Trap suppression of field-effect mobility in a diamond inversion channel

The field-effect mobility of a transistor is found from the slope of drain current against gate voltage, with the oxide capacitance used to convert gate voltage into channel charge. In an inversion channel with interface traps, part of the added gate charge is balanced by traps and donors, and part of the added gate voltage is spent on bending the bands. Both make the added hole charge smaller than the oxide capacitance times the added gate voltage. This tutorial derives the resulting reduction of the extracted mobility and evaluates it for a model diamond channel at 500 K.

1. Device model and conventions

The transistor has an n-type diamond body, a gate oxide and a hole inversion channel of width W and length L. Source and body are grounded. The drain sits at −v, with v > 0, and I is the magnitude of the drain current. All charges and capacitances are per unit area, and q is the positive elementary charge.

The band bending φ is positive when the bands bend upward toward the oxide, so the electrostatic potential at a point is lower by φ than in the neutral body. Its value at the interface is φs.

The premises are:

(a) The gradual-channel description holds, and the source and drain have no series resistance.
(b) The true hole mobility μ is the same throughout the channel and does not change with hole density or gate field.
(c) The gate voltage changes slowly enough for holes, donors and interface traps to reach equilibrium at each gate voltage (quasistatic operation).
(d) The drain bias is taken to the limit v → 0.
(e) The oxide carries no current, and its fixed charge Qf at the interface does not change.

Three positive quantities describe how charge responds to band bending:

Ch = dQh/dφs, for the mobile hole charge Qh
Cd = dQd/dφs, for the ionised-donor charge Qd
Cit = dQit/dφs, for the interface-trap charge Qit

The oxide capacitance is Cox = εox/tox, with oxide permittivity εox and thickness tox.

2. From drain current to hole charge

Let y run from source to drain, and let −η(y) be the hole quasi-Fermi potential, so that η rises from 0 at the source to v at the drain. The hole current density, drift and diffusion together, has magnitude q μ p dη/dy, where p is the hole density. In the gradual-channel description η does not vary with depth. Integration over depth and width gives

I = W μ Qh dη/dy.

In steady state without generation or recombination in the channel, I is the same at each y. Integration from source to drain gives

I = (W/L) μ ∫₀ᵛ Qh(u, η) dη.   (1)

Here u is the gate drive, a voltage that increases as the gate is made more negative. Section 3 fixes its zero. Because μ is constant, differentiation acts on Qh alone:

∂I/∂u = (W/L) μ ∫₀ᵛ (∂Qh/∂u) dη.

For ∂Qh/∂u continuous in η, the average of the integrand over 0 to v tends to its value at η = 0 as v → 0. Hence

lim (1/v) ∂I/∂u = (W/L) μ dQh/du,   (2)

where the right-hand side is taken in equilibrium.

The field-effect mobility extracted with Cox is defined by

μFE = [L/(W Cox)] lim (1/v) ∂I/∂u.

Inserting (2) gives

μFE = (μ/Cox) dQh/du.   (3)

The extraction therefore returns μ if each added volt of gate drive adds a hole charge Cox. The next step finds how much hole charge is added.

3. Charge balance under the gate

The potential at the interface relative to the neutral body is −φs. With Φms denoting the gate voltage that gives flat bands in the absence of oxide and interface charge, the gate voltage VG is

VG = Φms − φs + Vox,

where Vox is the voltage across the oxide, counted positive when the gate side is at the higher potential. The gate charge is Cox Vox. Overall neutrality requires it to balance the charge in the body and at the interface:

Cox Vox = −(Qh + Qd + Qit + Qf).

Define the gate drive as u = Φms − Qf/Cox − VG. Since Φms, Qf and Cox are constant, du = −dVG. Eliminating Vox gives

u = φs + (Qh + Qd + Qit)/Cox.   (4)

In equilibrium each of the three charges is a function of φs. Differentiating (4) with respect to φs gives

du/dφs = 1 + (Ch + Cd + Cit)/Cox = (Cox + Ch + Cit + Cd)/Cox.   (5)

The chain rule then gives the hole charge added per volt of drive:

dQh/du = (dQh/dφs)/(du/dφs) = Cox Ch/(Cox + Ch + Cit + Cd).   (6)

4. The mobility result

Inserting (6) into (3) cancels the factor Cox in front:

μFE = μ Ch/(Cox + Ch + Cit + Cd).   (7)

Every capacitance in (7) is positive, so μFE is smaller than μ. Traps lower it by adding Cit to the denominator. With Cit = 0 the result still lies below μ, because Cox and Cd remain there.

Equation (7) is the product of two fractions. The first is the share of the added gate charge that is balanced by holes:

share = Ch/(Ch + Cit + Cd).

The second is the total gate capacitance divided by Cox:

gate fraction = (Ch + Cit + Cd)/(Cox + Ch + Cit + Cd).

The first expresses the division of charge among holes, traps and donors. The second expresses the part of the added gate voltage that falls across the oxide. Their product is Ch/(Cox + Ch + Cit + Cd), as in (7).

Premise (b) enters at the differentiation of (1). If μ depended on Qh, the derivative of μQh would replace μ in (7) by μ + Qh dμ/dQh.

5. The trap capacitance

Let D(E) be the number of interface traps per area and energy, where E is the energy of a trap relative to the Fermi level at φs = 0. Upward band bending raises each trap level by qφs relative to the Fermi level. A level at energy z above the Fermi level is filled with probability

f(z) = 1/[1 + exp(z/kT)],

with any degeneracy factor absorbed into the level energy. Emptying a trap of one electron adds a charge +q, for donor-like and acceptor-like traps alike. If Qfull is the trap charge with all levels filled, then

Qit = Qfull + q ∫ D(E) [1 − f(E + qφs)] dE.

Differentiation with respect to φs brings out a second factor q:

Cit = q² ∫ D(E) [−f′(E + qφs)] dE = q² Dit.   (8)

Here Dit is the average of D weighted by −f′. This weight is

−f′(z) = 1/[4kT cosh²(z/2kT)],

and its integral over all z is 1. It falls to half its maximum where cosh²(z/2kT) = 2, that is, at z = ±2kT ln(1 + √2). Its full width at half maximum is therefore 4kT ln(1 + √2), which is 0.152 eV at 500 K. The width is proportional to temperature, so a hotter channel averages the trap spectrum over a wider energy range.

6. The hole and donor capacitances

To evaluate Ch and Cd, take a thick body with uniform donor density Nd and permittivity ε. Within the depletion region all donors are ionised and electrons are absent. At its inner edge φ = 0 and the field vanishes. Holes follow Boltzmann statistics without quantum confinement:

p(φ) = Nd exp[(φ − φi)/Vt], with Vt = kT/q.   (9)

The parameter φi is the band bending at which the hole density equals Nd.

Let x be the depth below the interface. Since the electrostatic potential is −φ apart from a constant, Poisson's equation reads

d²φ/dx² = (q/ε)[Nd + p(φ)].

The band bending decreases with depth. Let F = −dφ/dx be the magnitude of the field. Multiplying Poisson's equation by dφ/dx turns its left side into d(F²/2)/dx. Integrating from the depletion edge gives

F²(φ) = (2q/ε){Nd φ + Vt [p(φ) − p(0)]}.   (10)

The hole charge is the depth integral of qp. Changing the variable from x to φ, with dx = −dφ/F, gives

Qh = ∫₀^φs [q p(φ)/F(φ)] dφ.   (11)

The function F(φ) in (10) does not contain φs. The derivative of (11) is therefore its integrand at the upper limit. The same step with Nd in place of p gives the donor term. With ps = p(φs) and Fs = F(φs),

Ch = q ps/Fs and Cd = q Nd/Fs.   (12)

Their ratio is Ch/Cd = ps/Nd. Gauss's law gives the total body charge Qs = Qh + Qd = εFs. Differentiating (10) confirms that ε dFs/dφs = q(Nd + ps)/Fs, the sum of the two capacitances in (12).

As φs grows at fixed temperature, the hole term in (10) overtakes the donor term because it grows exponentially. The leading forms are then

Fs → √(2q Vt ps/ε) and Ch → Qs/(2Vt),

while Cd → 0. Equation (7) takes the leading form

μFE → μ/[1 + 2Vt (Cox + Cit)/Qs].   (13)

Two consequences follow in this hole-dominated limit. For bounded Cit, μFE approaches μ as Qs grows. At fixed Qs, Cox, Cit and μ, a higher temperature raises Vt and lowers μFE. The second effect arises because a thermally broader hole layer needs more band bending for the same added charge.

7. Separating traps from transport

Suppose that a small gate excursion is made around a quasistatic operating point, fast enough to leave the trap charge frozen but slow enough for holes and donors to follow. Then dQit = 0 during the excursion, and Cit drops out of (5). The extracted mobility becomes

μfast = μ Ch/(Cox + Ch + Cd).   (14)

Both measurements refer to the same φs, so Ch, Cd and μ are common to them. Subtracting the reciprocals of (7) and (14) gives

1/μFE − 1/μfast = Cit/(μ Ch).   (15)

The difference isolates the trap contribution. The ratio μFE/μfast = (Cox + Ch + Cd)/(Cox + Ch + Cit + Cd) is the suppression caused by the traps responding to the gate.

The true mobility can also be recovered without separate values of Ch, Cit and Cd. Let Cgc be the hole charge supplied through source and drain per volt of gate drive during the fast excursion. Without generation or recombination, and with the trap charge frozen, all the supplied holes remain mobile in the channel. Hence Cgc is dQh/du at fixed Qit, which by (6) without Cit is Cox Ch/(Cox + Ch + Cd). Equation (14) then gives

μ = μfast Cox/Cgc.   (16)

This replaces the assumed charge response Cox by the actual response of the holes. It requires the current slope and Cgc to be taken at the same operating point, both with the trap charge frozen.

8. Illustration at 500 K

Consider a model diamond channel. All its material and interface parameters are assumed:

Body relative permittivity: 5.7
Donor density Nd: 10¹⁶ cm⁻³
Band bending φi at which p = Nd: 4.5 V
Oxide relative permittivity: 9
Oxide thickness tox: 30 nm
Weighted trap density Dit at the operating point: 5 × 10¹² cm⁻² eV⁻¹
True hole mobility μ: 50 cm²/(V s)

The operating point is chosen at φs = 4.75 V. The calculation proceeds in four steps.

Step 1: holes and field. The thermal voltage is Vt = 43.1 mV. Equation (9) gives a hole density at the interface of ps = 3.31 × 10¹⁸ cm⁻³, and (10) gives Fs = 3.47 × 10⁵ V/cm. Integrating (11) gives a sheet hole density Qh/q = 5.49 × 10¹¹ cm⁻².

Step 2: capacitances. From (12), (8) and the oxide formula,

Ch = 1.53 × 10⁻⁶ F/cm²
Cit = 8.01 × 10⁻⁷ F/cm²
Cox = 2.66 × 10⁻⁷ F/cm²
Cd = 4.61 × 10⁻⁹ F/cm²

Among the three capacitances that accompany Ch in the denominator of (7), the trap capacitance is the largest.

Step 3: quasistatic mobility. The share of added gate charge balanced by holes is 0.655, and the gate fraction is 0.898. Their product is μFE/μ = 0.588. Equation (7) therefore gives

μFE = 29.4 cm²/(V s),

compared with the true value of 50 cm²/(V s).

Step 4: the part due to traps. With the trap charge frozen, (14) gives μfast = 42.5 cm²/(V s). The responding traps thus multiply the extracted mobility by 0.692. The remaining factor, μfast/μ = 0.850, comes from Cox and Cd. In this model the holes keep their full mobility throughout: the lower extracted value results from assigning to them a charge response Cox that they do not have.

The extracted mobility, quasistatic (μFE) and with the trap charge frozen (μfast), is plotted against the band bending φs at 500 K, with Dit held at 5 × 10¹² cm⁻² eV⁻¹ and the other parameters as listed above. Both curves rise toward the true mobility of 50 cm²/(V s) as φs grows, and the responding traps keep μFE below μfast.

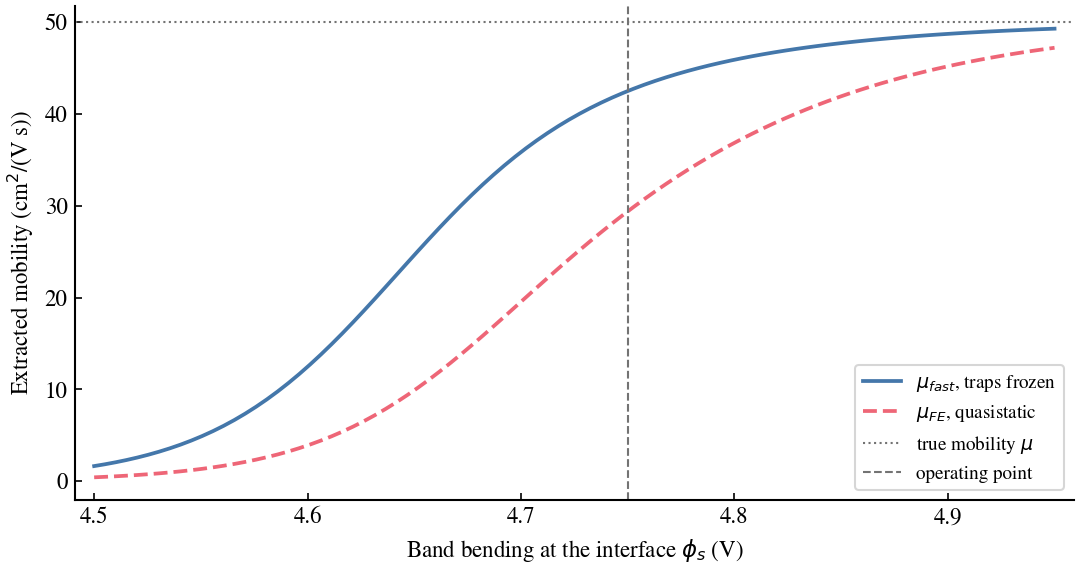

